A bipolar transistor is widely expected to get faster when its base, the layer that electrons must cross between emitter and collector, is made thinner. How much faster depends on the current. The figure shows a one-dimensional model of a silicon n-p-n transistor with four base widths. The cut-off frequency $f_T$, where the current gain has fallen to one, follows from a sum of delays:

$$\frac{1}{2\pi f_T}=\tau_E+\tau_0,\qquad \tau_E=\frac{V_t C}{J_C}.$$

Here $\tau_E$ is the time to charge the junction capacitance $C$ (per area), $V_t$ is the thermal voltage, $J_C$ is the collector current density, and $\tau_0$ collects the other delays, chiefly those of the base and of the collector's depletion layer.

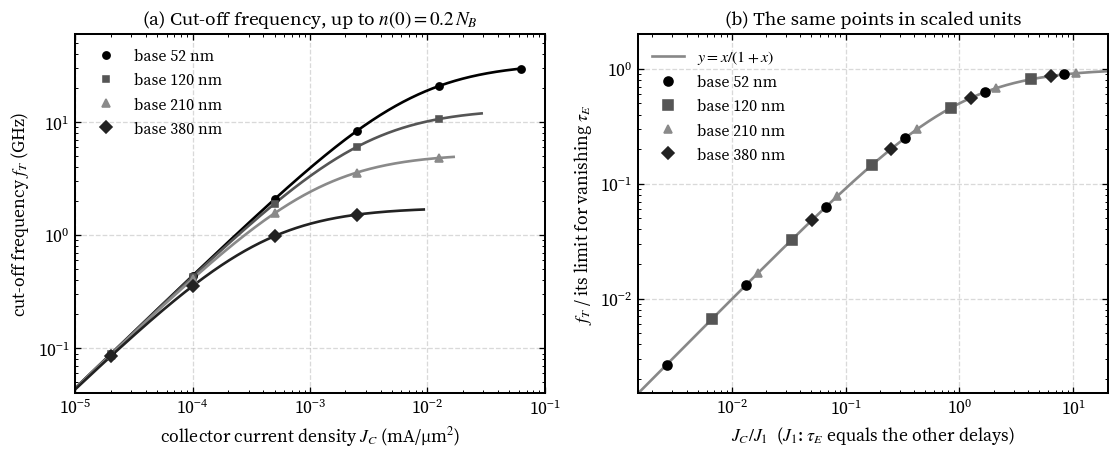

**1. Where does a thinner base buy almost nothing?**

At the left edge of panel (a). Compare the vertical spread of the leftmost group of markers with that of the group at $2.5\times10^{-3}$ mA/µm². All four devices have the same $C$, so at small current they share the same long charging time, and the base crossing is a minor addition to it. The common line rises in proportion to $J_C$, as $\tau_E\propto 1/J_C$ requires.

**2. A device with a 380 nm base must run at $10^{-4}$ mA/µm². Which helps more: removing the base delay entirely, or halving the capacitance?**

Halving the capacitance. In panel (b), $J_1$ is the current density at which $\tau_E=\tau_0$, so the horizontal coordinate equals $\tau_0/\tau_E$. The second diamond from the left is this device, at about 0.25. Its delay therefore consists of four parts charging and one part everything else.

Removing the whole of $\tau_0$, base included, would cut five parts to four, so $f_T$ could rise by at most a factor of 1.25. Halving $C$ with the rest unchanged cuts five parts to three, a factor of about 1.7. Panel (a) agrees: at this current even the 52 nm device stays within the first bound.

**3. Which device needs more current to come near its own limiting frequency, and by what factor?**

The one with the thinnest base. The leftmost circle and the leftmost diamond in panel (b) belong to the same $J_C$, so their horizontal separation gives the ratio of the two values of $J_1$: about 19. With little delay left elsewhere, the charging time must be pushed much lower before it stops mattering.

The limiting frequency, $1/(2\pi\tau_0)$, is higher by the same factor, because both it and $J_1=V_tC/\tau_0$ vary as $1/\tau_0$. In this model, the extra speed has to be paid for in current density, one for one.

These limits are extrapolations. The curves stop where the electron density at the emitter edge of the base, $n(0)$, reaches a fifth of the doping there, $N_B$. The model also omits charge stored in the emitter and the widening of the base at high current, both of which would lower $f_T$.

**4. Diffusion time grows as the square of the distance. The widths differ by a factor of 7.3, so why is the factor 19 and not 53?**

Because part of $\tau_0$ does not shrink with the base. The last circle lies near 30 GHz in panel (a) and near 0.9 of its limit in panel (b). The limit is therefore about 33 GHz, which gives $\tau_0\approx4.8$ ps. In the model, the collector's depletion layer contributes 2.9 ps whatever the base width, leaving only 1.9 ps for the thinnest base. (This delay is half the electrons' crossing time, since they already induce current in the collector while under way.)

For the widest base, $\tau_0$ is 19 times as long, about 91 ps, of which about 88 ps belongs to the base. The base times alone thus differ by a factor of about 46. Most of the missing factor is recovered; the remainder arises because electrons leave the base at a finite velocity, which adds a delay proportional to width rather than to its square.

The collector delay is itself a rough value, since it assumes a base doped far more heavily than the collector, and here the contrast is modest. Within the model, though, more than half of the thinnest device's limiting delay already lies outside the base. Thinning the base further would leave that part untouched, even at high current.

Timing: the run behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
